Flat-specimen aberration: limits and scaling

1. Geometry and premises

I work in the equatorial plane of a symmetric reflection diffractometer. A point source and a narrow receiving slit lie at distance R from the goniometer axis. The specimen is a flat, randomly oriented powder of length L, centred on the axis, and it scatters once, at its surface. The source fills a fan of full opening α uniformly, and I give every ray the same scattering and detection efficiency. The line has Bragg angle θ, with λ = 2d sin θ for wavelength λ and spacing d, and the goniometer reads 2Θ. The offset ε = 2Θ − 2θ is measured on the 2θ scale. Angles in formulas are in radians.

I use complex coordinates in units of R, with the specimen on the real axis, the source at −e^(−iΘ) and the receiving slit at e^(iΘ). The focusing circle through source, axis and slit has radius R/(2 sin Θ) and is tangent to the specimen at its centre. A specimen point has coordinate u, with |u| ≤ ℓ = L/(2R), and I take ℓ < 1/2. Positive u is the far side, away from the source. The ray that reaches u makes an angle φ with the central ray, where

tan φ = u sin Θ/(1 + u cos Θ),  |φ| ≤ α/2.  (1)

It arrives along u + e^(−iΘ) and leaves along e^(iΘ) − u, so its scattering angle is χ = arg(e^(2iΘ) − u²). The Bragg condition χ = 2θ makes e^(−2iθ)(e^(2iΘ) − u²) real, which gives

sin ε = −u² sin 2θ.  (2)

Every point off the centre therefore diffracts at a reading below 2θ.

The scanned profile is proportional to ∫ δ(χ − 2θ) dφ. Integrating over the scan gives the element du the weight W = (∂φ/∂u)/(∂χ/∂(2Θ)), with u and Θ as independent variables. With D± = 1 ± 2u cos Θ + u², the two derivatives are sin Θ/D₊ and (1 − u² cos 2Θ)/(D₊D₋), so

W(u) = sin Θ (1 − 2u cos Θ + u²)/(1 − u² cos 2Θ),  Θ = θ + ε/2.  (3)

Any moment of the profile is an average with weight W over the lit part of the specimen.

2. Dimensional analysis

The four lengths λ, d, R and L form three independent ratios. In a ray model λ and d enter through θ, so the ratio λ/R drops out, and the profile depends on α, θ and ℓ. If the specimen intercepts the whole fan, ℓ drops out too: the angular aberration is then independent of the size of the instrument.

Since angles are dimensionless, their powers have to come from the geometry. Equation (2) is even in u, so the offset starts at second order. For a narrow fan, (1) gives u ≈ φ/sin θ, and the square of the lit half-length is

α²/(4 sin²θ) = q² + α²/4,  q = (α/2) cot θ.

A short footprint thus needs two small parameters, q and α. Further broadening of standard deviation σ adds one more group, the ratio of the aberration's extent to σ.

3. The leading profile

I take q ≪ 1, α ≪ 1 and a specimen longer than the footprint. Then (2) becomes ε = −2φ² cot θ, and the weight is uniform in φ. With s = 2|φ|/α, uniform between 0 and 1,

ε = ε_M s²,  ε_M = −(α²/2) cot θ = −αq.  (4)

The normalised density is |ds/dε|:

P(ε) = 1/(2√(ε_M ε))  for ε_M < ε < 0,  (5)

and zero elsewhere. It is proportional to |ε|^(−1/2), and its moments are ⟨εⁿ⟩ = ε_Mⁿ/(2n + 1). Hence

⟨ε⟩ = ε_M/3 = −(α²/6) cot θ,
Var ε = (1/5 − 1/9) ε_M² = (4/45) ε_M².  (6)

The third central moment is (1/7 − 1/5 + 2/27) ε_M³ = (16/945) ε_M³. Shift and width share the single scale ε_M, so halving α divides both by 4 while halving the incident power.

Differentiating Bragg's law, I find that a spacing read from the centroid is too large by

Δd/d = −(1/2)⟨ε⟩ cot θ = q²/3.  (7)

At this order a tolerance η on Δd/d requires α < 2√(3η) tan θ.

4. First corrections in q and α

Solving (1) gives u = tan φ/[sin Θ (1 − tan φ cot Θ)], and so

u² sin²Θ = φ² [1 + 2φ cot θ + (3 cot²θ + 2/3) φ² + …].

The goniometer moves during the scan, so 1/sin²Θ = (1 − ε cot θ + …)/sin²θ, which adds 2φ² cot²θ to the bracket. Replacing sin ε by ε makes an error of order φ⁶. Equation (2) becomes

ε = −2φ² cot θ [1 + 2φ cot θ + (5 cot²θ + 2/3) φ² + …].  (8)

The two extreme rays now give different edges,

ε± = ε_M [1 ± 2q + 5q² + α²/6 + …],  (9)

with the upper sign for the far side. The single cutoff of (5) splits into two steps, separated by 4q|ε_M|, and between them the far side alone contributes.

For the moments I also need the scan weight of a ray, J = 1/(∂χ/∂(2Θ)) at fixed φ. From χ = 2Θ + 2φ² cot Θ + … it is J = 1 + φ²/sin²θ + …. I average (8) and its square with this weight over |φ| ≤ α/2, where odd powers of φ cancel:

⟨ε⟩ = (ε_M/3) [1 + (49/15) q² + α²/6 + …],  (10)

⟨ε²⟩ = ε_M² [1/5 + (218/105) q² + α²/15 + …],

Var ε = (4/45) ε_M² [1 + (319/21) q² + α²/3 + …].  (11)

The edges move at first order in q and the moments at second order. The two corrections in (10) are equal at cot²θ = 10/49, that is at 2θ = 131° for any small α, and the q² term is the larger below that angle.

These coefficients belong to my premise of equal efficiency. An efficiency factor 1 + aφ cot θ, with a constant, pairs with the odd term of (8) and adds (6a/5) q² to the bracket of (10). It leaves the leading results (6) unchanged.

5. The two ends of the angular range

At low angle I let θ → 0 at fixed q, which becomes α/(2θ). Equations (1) to (3) reduce to

ε = −2θu²,  Θ = θ(1 − u²),  φ = θu(1 − u),  W = θ(1 − u)².  (12)

The footprint ends at u± = (1 − √(1 ∓ 4q))/2. Expanding gives u±² = q²(1 ± 2q + 5q² + …), in agreement with (9). The square root has a branch point at q = 1/4, so the series for the edges converges for q < 1/4, or 2θ > 4α. The branch point has a geometric meaning: u(1 − u) cannot exceed 1/4, so a ray with φ > θ/4 meets the Bragg condition at no goniometer setting.

At high angle I put θ = π/2 − β and let β → 0 at fixed α. Now u = tan φ, W = 1 and ε = −2βu². The variable u is uniform, so the shape (5) returns without any expansion in α, with the edge at −2β tan²(α/2). The aberration vanishes linearly in β. The expansion tan²(α/2) = (α²/4)(1 + α²/6 + …) reproduces the α² terms of (10) and (11).

6. Long and short specimens

When the fan overfills both ends of the specimen, the limits of u are ±ℓ. By (2) both ends give the same edge ε_L, with sin ε_L = −ℓ² sin 2θ, independent of α. Expanding (3) gives W = sin θ (1 − u cos θ)² + O(u³). For small ℓ the weight is uniform at leading order, so (5) and (6) hold with ε_L in place of ε_M. Keeping the u² term of W, I obtain

⟨ε⟩ = −(ℓ²/3) sin 2θ [1 + (4/15) ℓ² cos²θ + …].  (13)

At leading order the spacing error is now (ℓ²/3) cos²θ, and the specimen intercepts the fraction L sin θ/(Rα) of the fan.

The shorter of footprint and specimen sets the edge, so to leading order its magnitude is the smaller of (α²/2) cot θ and ℓ² sin 2θ. The two are equal at

sin θₓ = α/(2ℓ) = αR/L.  (14)

For θₓ < π/4 the shift rises with angle below θₓ and falls above it. Its largest magnitude at this order is (αℓ/3) cos θₓ. A finite specimen thus replaces the 1/θ growth of (6) by a linear approach to zero.

The low-angle form (12) resolves the crossover into two events. The far end overfills at q = ℓ(1 − ℓ) and the near end at q = ℓ(1 + ℓ). Since ℓ(1 − ℓ) < 1/4, overfilling sets in before the branch point is reached as the angle decreases.

7. Narrow and broad lines

I represent all other broadening by a Gaussian of standard deviation σ and convolve it with (5). With y = ε/σ and ρ = |ε_M|/σ, the line is proportional to

G(y) = ∫₀¹ exp[−(y + ρs²)²/2] ds.

Its centroid is y = −ρ/3 for any ρ, and its variance on the ε scale is σ²(1 + 4ρ²/45). The standard deviation is therefore σ(1 + 2ρ²/45 + …) for small ρ and (2/√45)|ε_M|(1 + 45/(8ρ²) + …) for large ρ. The two contributions to the variance are equal at ρ = √45/2 = 3.35.

To locate the maximum for small ρ, I put z = y + ρ/3 and g(z) = exp(−z²/2). Expansion about the centroid gives G = g + (κ₂/2)g″ − (κ₃/6)g‴ + …, with central moments κ₂ = 4ρ²/45 and κ₃ = −16ρ³/945. Near z = 0 the slope is −z − κ₃/2 to lowest order, so

y_peak = −(ρ/3) [1 − (8/315) ρ² + …].  (15)

For large ρ I substitute v = ρs². Then G is proportional to

H(y) = ∫₀^∞ v^(−1/2) exp[−(y + v)²/2] dv

minus the part of this integral beyond v = ρ. Integration by parts shows that H″ + yH′ + H/2 = 0. Every stationary point thus has H″ = −H/2 < 0, so there is a single maximum, which I find numerically at y₀ = −0.765. The part beyond ρ has the leading slope −ρ^(−1/2) exp[−(ρ + y)²/2]. Linearising the slope of G about y₀ gives

y_peak ≈ y₀ + 2 exp[−(ρ + y₀)²/2]/(√ρ H(y₀)),  H(y₀) = 2.56.  (16)

In this regime the maximum settles at ε = y₀σ, independent of the slit, while the centroid keeps moving as α². The asymptotes −ρ/3 and y₀ cross at ρ = 3|y₀| = 2.29. A given ρ corresponds to the opening α = √(2ρσ tan θ).

8. Numbers for the zeolite A 200 setting

I represent the zeolite A 200 reflection by a model line at the given 2θ = 7°, with α = 0.5°. I assume R = 200 mm, L = 50 mm and σ = 0.02°, and results that use these values are the model's.

The expansion parameter is q = 0.0713. Solving (1) and (2) for the extreme rays puts the ends of the footprint 15.5 mm from the axis on the far side and 13.4 mm on the near side, both on the specimen. The table compares the leading results (4) and (6), the corrected results (9) to (11), and the numerical evaluation of (1) to (3), in degrees of 2θ.

Quantity: leading; corrected; numerical
Centroid: −0.01189; −0.01209; −0.01210
Standard deviation: 0.01063; 0.01104; 0.01106
Far edge: −0.03567; −0.04167; −0.04190
Near edge: −0.03567; −0.03149; −0.03134

The corrections increase the magnitude of the centroid shift by 1.7% and the variance by 7.7%, whereas the edges split by 29% of |ε_M|. Equation (7) gives Δd/d = 0.00170. A tolerance η = 10⁻⁴ would need an opening below 0.121°.

For this slit and specimen the length crossover (14) lies at 2θₓ = 4.00°, where the leading-order shift has its largest magnitude, 0.0208°. By the low-angle form, the far end overfills below 2θ = 4.57° and the near end below 3.56°, and the branch point lies at 2.0°.

A shorter specimen, of assumed length 20 mm, is overfilled at both ends at 2θ = 7°. It intercepts about 70% of the fan, its edge lies at −0.0175°, and (13) puts its centroid at −0.00582°.

The plot below shows the magnitude of the centroid shift against 2θ at α = 0.5°, from the low-angle form (12) averaged over the lit part of the 50 mm and 20 mm specimens. Each curve rises linearly while the fan overfills both ends and approaches the 1/θ law (6) once the whole fan is intercepted. For the longer specimen, (6) and the leading term of (13) cross at 2θₓ = 4.00°, but the two ends overfill at different angles, which flattens the maximum between 3.56° and 4.57° and keeps it below the leading-order value of 0.0208°.

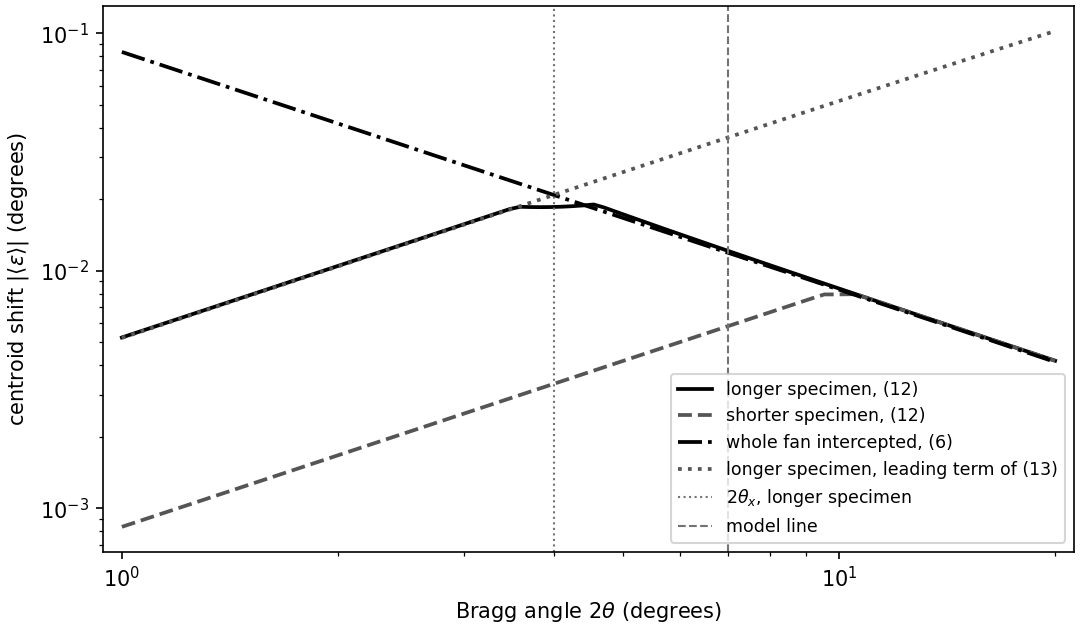

For the longer specimen the assumed Gaussian gives ρ = 1.78, below both width crossovers. Convolution with (5) raises the standard deviation from 0.02° to 0.0227°. The maximum of G lies at ε = −0.0108°, against −0.0109° from (15) and −0.0119° for the centroid. Opening the slit to 0.567° reaches the crossover of the peak position, and at 0.686° the flat specimen supplies half of the leading-order variance, with the fan still wholly on the specimen.